Source–drain resistance difference from terminal exchange

1. The circuit and the two measurements

An n-channel nanosheet transistor is represented by an intrinsic channel between two internal nodes, 1 and 2. Node 1 is joined to its outer terminal by a resistance R_s, and node 2 by a resistance R_d. Each resistance stands for the epitaxial region and the contact at that end. Both are taken to be ohmic and independent of the gate voltage and of the direction of the current. The labels stay with the physical ends: R_s remains at end 1 even when that end serves as the drain. The state is steady, the temperature is uniform and fixed, and no current flows into the gate, so one current passes through both resistances and the channel.

In the forward connection, the terminal at end 1 is grounded and the terminal at end 2 is held at V_D > 0. In the reverse connection, the terminal at end 2 is grounded and the terminal at end 1 is held at V_D. Electrons enter at the grounded end, which is the acting source. The symbol I > 0 denotes the magnitude of the current, and the gate voltage V_G is measured from ground.

In each connection the gate is adjusted until the current has the same chosen value I. The required gate voltages are V_F (forward) and V_R (reverse), and their difference is ΔV = V_F − V_R.

Predict before reading on: what are the potentials v₁ and v₂ of the internal nodes in each connection? Does the exchange alter the voltage across the channel?

By Ohm's law the acting source node lies above ground by the drop across its own resistance, and the acting drain node lies below V_D by the drop across the other:

forward: v₁ = I R_s, v₂ = V_D − I R_d
reverse: v₂ = I R_d, v₁ = V_D − I R_s.   (1)

Subtracting the source node potential from the drain node potential gives the same channel voltage in both connections:

v = V_D − I(R_s + R_d).   (2)

At fixed I and V_D, the exchange therefore lowers the potentials of the acting source node and the acting drain node by the same amount, I(R_s − R_d), and leaves their difference unchanged.

2. A channel with one mode and one barrier

The model channel has a single spin-degenerate mode with a barrier whose top lies at energy E. An electron with energy above E is transmitted with probability 1, and one below E is reflected. The internal nodes are equilibrium reservoirs with electrochemical potentials μ₁ = −qv₁ and μ₂ = −qv₂, where q > 0 is the elementary charge.

The gate surrounds the sheet and is taken to have full control of the barrier:

E = q(V_T − V_G).   (3)

Here V_T is a constant threshold voltage. As a premise of the model, the charge of the moving electrons does not shift E.

For this ballistic channel the Landauer formula reads

I = (2q/h) ∫ [f(ε − μ_src) − f(ε − μ_drn)] dε,   (4)

where the integral runs over the energy ε from E to infinity, h is Planck's constant, and f(y) = 1/[1 + exp(y/k_BT)] is the Fermi function at temperature T, with k_B Boltzmann's constant. The labels src and drn mean the acting source and drain nodes.

Define the drive u as the height of the source electrochemical potential above the barrier top, divided by q. With v_src the potential of the acting source node, equation (3) gives

u = (μ_src − E)/q = V_G − V_T − v_src.   (5)

The corresponding height for the drain is u − v.

Predict: at T = 0 each Fermi function is a step. Which energies carry net current when the barrier top lies between the two electrochemical potentials, and does that current depend on v?

Net current flows at energies that lie above the barrier, are filled in the source and are empty in the drain. The width of this window is q[max(u, 0) − max(u − v, 0)]. With the conductance quantum G₀ = 2q²/h, equation (4) becomes

I = 0 for u ≤ 0,
I = G₀u for 0 < u < v,
I = G₀v for u ≥ v.   (6)

In the middle range the drain has no electrons above the barrier, and the current does not depend on v. This independence is what ideal saturation means here. In the last range the current does not depend on the gate voltage.

3. Solving the exchange

Predict: in saturation, which of the two resistances appears in V_F, and which in V_R?

In saturation a current I requires the drive u = I/G₀. Equation (5) then gives V_G = V_T + I/G₀ + v_src, and equation (1) supplies v_src:

V_F = V_T + I/G₀ + I R_s,
V_R = V_T + I/G₀ + I R_d.   (7)

Each gate voltage contains the resistance at the grounded end. The threshold and the channel term are common to both and cancel on subtraction:

V_F − V_R = I(R_s − R_d).   (8)

The connection with the larger resistance at its grounded end needs the larger gate voltage. The ratio ΔV/I gives the resistance difference, including its sign, without a value for V_T or G₀.

Predict: can one connection be saturated while the other, at the same I and V_D, is not?

It cannot. The saturation condition u < v becomes I/G₀ < v, and by equation (2) both connections share the same v. The condition for both is

V_D > V_min, with V_min = I(1/G₀ + R_s + R_d).   (9)

For V_D < V_min the chosen current cannot be reached, because equation (6) limits the current to G₀v. At V_D = V_min every drive u ≥ v gives the chosen current, so the gate voltage is not uniquely determined. Above V_min, equation (7) does not contain V_D, and the two measurements may even use different drain voltages.

4. Numbers for unequal epitaxy

Model each epitaxial region as a uniform bar of length L, resistivity ρ and cross-section S, ending in a contact of the same area with specific contact resistivity ρ_c. The bar and the contact are in series, so the resistance of one end is

R = (ρL + ρ_c)/S.   (10)

The assumed parameters are L = 10 nm, ρ = 5 × 10⁻⁴ Ω cm and ρ_c = 2 × 10⁻⁹ Ω cm² at both ends, with assumed cross-sections of 200 nm² at end 1 and 500 nm² at end 2. The assumed threshold is V_T = 0.25 V. All numerical results below belong to this model.

Predict: which connection needs the higher gate voltage, and what happens to ΔV when the current is doubled?

Equation (10) gives R_s = 1250 Ω and R_d = 500 Ω, a difference of 750 Ω. End 1 has the smaller area and the larger resistance, so the forward connection needs the higher gate voltage. The channel term in equation (7) has 1/G₀ = 12906 Ω. At V_D = 0.7 V, equations (7) to (9) give:

I (μA) | V_F (mV) | V_R (mV) | ΔV (mV) | V_min (mV)
5 | 320.78 | 317.03 | 3.75 | 73.3
10 | 391.56 | 384.06 | 7.50 | 146.6
20 | 533.13 | 518.13 | 15.00 | 293.1

Every V_min lies below V_D, so every row is saturated. Doubling the current doubles ΔV, and each row returns ΔV/I = 750 Ω.

Predict: if the gate voltage is held fixed during the exchange and the two currents are compared, does V_T still cancel?

Solving equation (7) for the current at a common V_G gives I_F = (V_G − V_T)/(1/G₀ + R_s) and I_R = (V_G − V_T)/(1/G₀ + R_d). Hence

1/I_F − 1/I_R = (R_s − R_d)/(V_G − V_T).

At V_G = 0.45 V both connections are saturated, with I_F = 14.1 μA and I_R = 14.9 μA. Converting these currents into a resistance difference requires V_T. The cancellation in equation (8) came from holding the current fixed, which gives the channel the same drive in both connections.

5. The general statement

Predict: did equation (8) depend on the current being linear in the drive?

Replace the one-mode channel by any channel that meets the following premises, with the series resistances as in section 1.

(a) No body effect: the current is determined by two internal voltages, v_gs from gate to acting source node and v from acting drain node to acting source node. Write it as I = Φ(v_gs, v).

(b) Intrinsic symmetry: the same function Φ holds whichever node is the source.

(c) Gate control: Φ increases strictly with v_gs over a range that contains both operating points.

(d) Ideal saturation: Φ does not depend on v in that range.

Let v_F and v_R be the channel voltages in the two measurements. By (a) and (b), equal currents mean

Φ(V_F − I R_s, v_F) = Φ(V_R − I R_d, v_R).   (11)

By (d) the second arguments have no effect. By (c) equal values of Φ then require equal first arguments, so V_F − I R_s = V_R − I R_d. This is equation (8), obtained without a formula for Φ.

The saturated one-mode channel is the case Φ = G₀(v_gs − V_T), and it meets all four premises. For a square law Φ = K(v_gs − V_T)² above threshold, with a constant K > 0, the term I/G₀ in equation (7) is replaced by √(I/K), which cancels in the same way.

Predict: can one premise be dropped if both measurements use the same V_D?

With the same V_D, equation (2) makes v_F = v_R. The second arguments in equation (11) are then equal however Φ depends on them, and (c) again forces the first arguments to be equal. Equation (8) thus follows from (a), (b) and (c) together with either ideal saturation or equal applied drain voltages.

6. The same model without ideal saturation

A nonzero temperature provides a test of the second alternative. The integral of f(ε − μ) from E to infinity is k_BT ln[1 + exp((μ − E)/k_BT)]. With the thermal voltage φ = k_BT/q, equation (4) gives

I = G₀φ [ln(1 + exp(u/φ)) − ln(1 + exp((u − v)/φ))].   (12)

Write s(y) = 1/[1 + exp(−y)], a positive and strictly increasing function. The derivatives of the current are

∂I/∂u = G₀[s(u/φ) − s((u − v)/φ)],
∂I/∂v = G₀ s((u − v)/φ).

The first is positive for v > 0, so premise (c) holds. The second is positive at every finite v, so premise (d) is lost.

Predict: when V_D is lowered toward V_min at fixed current, what happens to V_F, to V_R and to their difference?

To invert equation (12), set x = exp(u/φ), j = I/(G₀φ) and w = v/φ. Exponentiating gives 1 + x = exp(j)[1 + x exp(−w)], which is linear in x:

x = [exp(j) − 1]/[1 − exp(j − w)].

A positive solution exists when w > j, which is condition (9) again. Taking the logarithm gives the required drive, denoted U:

U(I, v) = I/G₀ + φ ln[(1 − exp(−j))/(1 − exp(j − w))].   (13)

As T → 0 at fixed I and v > I/G₀, both exponentials vanish and U tends to I/G₀, the drive of section 3. At any T > 0 the gate voltages are

V_F = V_T + U(I, v) + I R_s,
V_R = V_T + U(I, v) + I R_d.   (14)

As V_D falls toward V_min, the denominator inside the logarithm tends to zero and U grows without bound. Both gate voltages rise by the same amount. For T = 300 K and I = 10 μA:

V_D (V) | U (mV) | V_F (mV) | V_R (mV) | ΔV (mV)
0.7 | 128.89 | 391.39 | 383.89 | 7.50
0.2 | 132.39 | 394.89 | 387.39 | 7.50
0.16 | 152.23 | 414.73 | 407.23 | 7.50

The last column agrees with the zero-temperature value at this current, as the general statement requires.

Predict: what results if V_F is taken from the last row and V_R from the first?

The two drives no longer cancel. The difference becomes I(R_s − R_d) + U(I, v_F) − U(I, v_R) = 30.85 mV. Dividing by I gives an apparent resistance difference of 3085 Ω in place of 750 Ω. This pair of readings has neither ideal saturation nor equal drain voltages.

The plot below shows V_F and V_R from equation (14) against V_D at T = 300 K and I = 10 μA, with the zero-temperature values of equation (7) as horizontal lines. Both gate voltages lie close to those values at large V_D and rise steeply as V_D falls toward V_min = 146.6 mV, just beyond the left edge. Read at the same V_D, the two curves are always I(R_s − R_d) = 7.50 mV apart, even where saturation is lost.

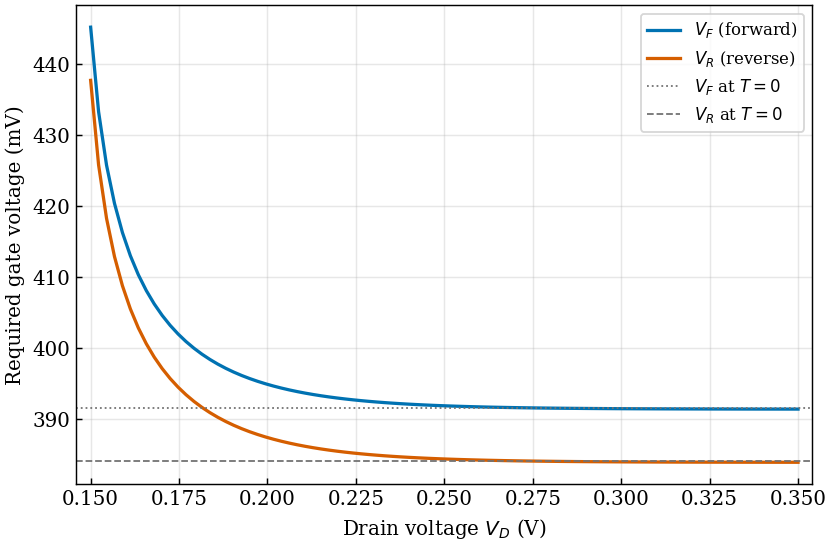

7. Body effect and intrinsic asymmetry

To test premises (a) and (b), couple the barrier top through fixed capacitances to the gate, node 1, node 2 and a body electrode. The body is grounded in both connections and draws no current. With the charge at the barrier top held fixed, its potential is, up to a constant, the capacitance-weighted mean of the four potentials. Call the weights g, a₁, a₂ and b, in that order, with g > 0 and

g + a₁ + a₂ + b = 1.

Equation (3) is replaced by

E = q(V_T − gV_G − a₁v₁ − a₂v₂),   (15)

where V_T remains a constant offset. The body potential contributes no term because it is zero. Equations (12) and (13) still hold, since they relate the current to u and v whatever sets the barrier height. Both measurements now use the same V_D.

Predict: a drain that couples to the barrier lowers it and so changes the required gate voltage. If a₁ = a₂ and b = 0, does this alter ΔV?

In the forward connection the drive is u = (μ₁ − E)/q = gV_F + a₁v₁ + a₂v₂ − v₁ − V_T. Insert v₁ = I R_s and v₂ = I R_s + v, and use a₁ + a₂ − 1 = −(g + b). The reverse connection follows by exchanging the roles of the ends. Setting each drive equal to U gives

gV_F = V_T + U(I, v) + (g + b) I R_s − a₂v,
gV_R = V_T + U(I, v) + (g + b) I R_d − a₁v.   (16)

Subtracting and dividing by g,

ΔV = (1 + b/g) I(R_s − R_d) + κv, with κ = (a₁ − a₂)/g.   (17)

For a₁ = a₂ and b = 0 this is equation (8). Symmetric barrier lowering shifts the two gate voltages equally and drops out.

A nonzero b violates premise (a). Raising the gate and both nodes by a common voltage changes u by −b times that voltage, so the current is no longer determined by v_gs and v. The gate has to make up for the shift of the channel relative to the body, which produces the factor 1 + b/g.

Unequal a₁ and a₂ violate premise (b). If a₁ > a₂, the barrier is lowered more when end 1 is the drain. This reduces V_R relative to V_F and adds a positive term to ΔV.

For three assumed sets of weights, at T = 300 K, I = 10 μA and V_D = 0.7 V, equation (16) gives:

Case | g | a₁ | a₂ | b | ΔV (mV) | ΔV/I (Ω)
symmetric, no body | 0.90 | 0.05 | 0.05 | 0 | 7.50 | 750
symmetric, with body | 0.80 | 0.05 | 0.05 | 0.1 | 8.44 | 844
asymmetric, no body | 0.90 | 0.06 | 0.04 | 0 | 22.67 | 2267

The first row reproduces R_s − R_d. In the second, ΔV/I exceeds it by 12.5 percent. In the third, the term κv contributes 15.17 mV, more than the resistive term of 7.50 mV.

Predict: which of the two departures can be detected by repeating the exchange at another V_D with the same current?

By equations (2) and (17), the slope of ΔV against V_D at fixed I is κ, so the asymmetry of the couplings can be measured. Once R_s + R_d is known (section 8), equation (2) gives v and the term κv can be subtracted. The body factor multiplies R_s − R_d at every bias. The remainder ΔV − κv, divided by I, determines the product (1 + b/g)(R_s − R_d), and separating its factors requires an independent value of b/g.

8. Recovering both resistances

Predict: which limit of the model supplies the sum R_s + R_d?

As V_G grows at fixed V_D, the node potentials stay between 0 and V_D, so u grows without bound. Equation (12) then tends to I = G₀v. With equation (2), the ratio V_D/I tends to

R_tot = 1/G₀ + R_s + R_d.   (18)

For b = 0, equations (17) and (18) give the sum Σ and the difference D of the two resistances:

Σ = R_tot − 1/G₀,
D = [ΔV − κ(V_D − IΣ)]/I,
R_s = (Σ + D)/2, R_d = (Σ − D)/2.   (19)

Try the following before reading its solution. A second one-mode device has b = 0 and unknown couplings a₁ and a₂. Its made-up readings are R_tot = 14500 Ω and, at I = 10 μA, ΔV = 10 mV for V_D = 0.4 V and ΔV = 13 mV for V_D = 0.7 V. Is the intrinsic device symmetric, and what are R_s and R_d?

Condition (9) holds for both readings, since V_min = I R_tot = 145 mV. The value of ΔV changes with V_D, so the intrinsic device is not symmetric. The slope between the two readings is κ = 0.010.

Equation (19) gives Σ = 1594 Ω. At the lower drain voltage the channel voltage is v = 384.1 mV, and the asymmetry accounts for κv = 3.84 mV of the reading. The remaining 6.16 mV is the resistive term I(R_s − R_d), so D = 616 Ω. The two resistances are R_s = 1105 Ω and R_d = 489 Ω.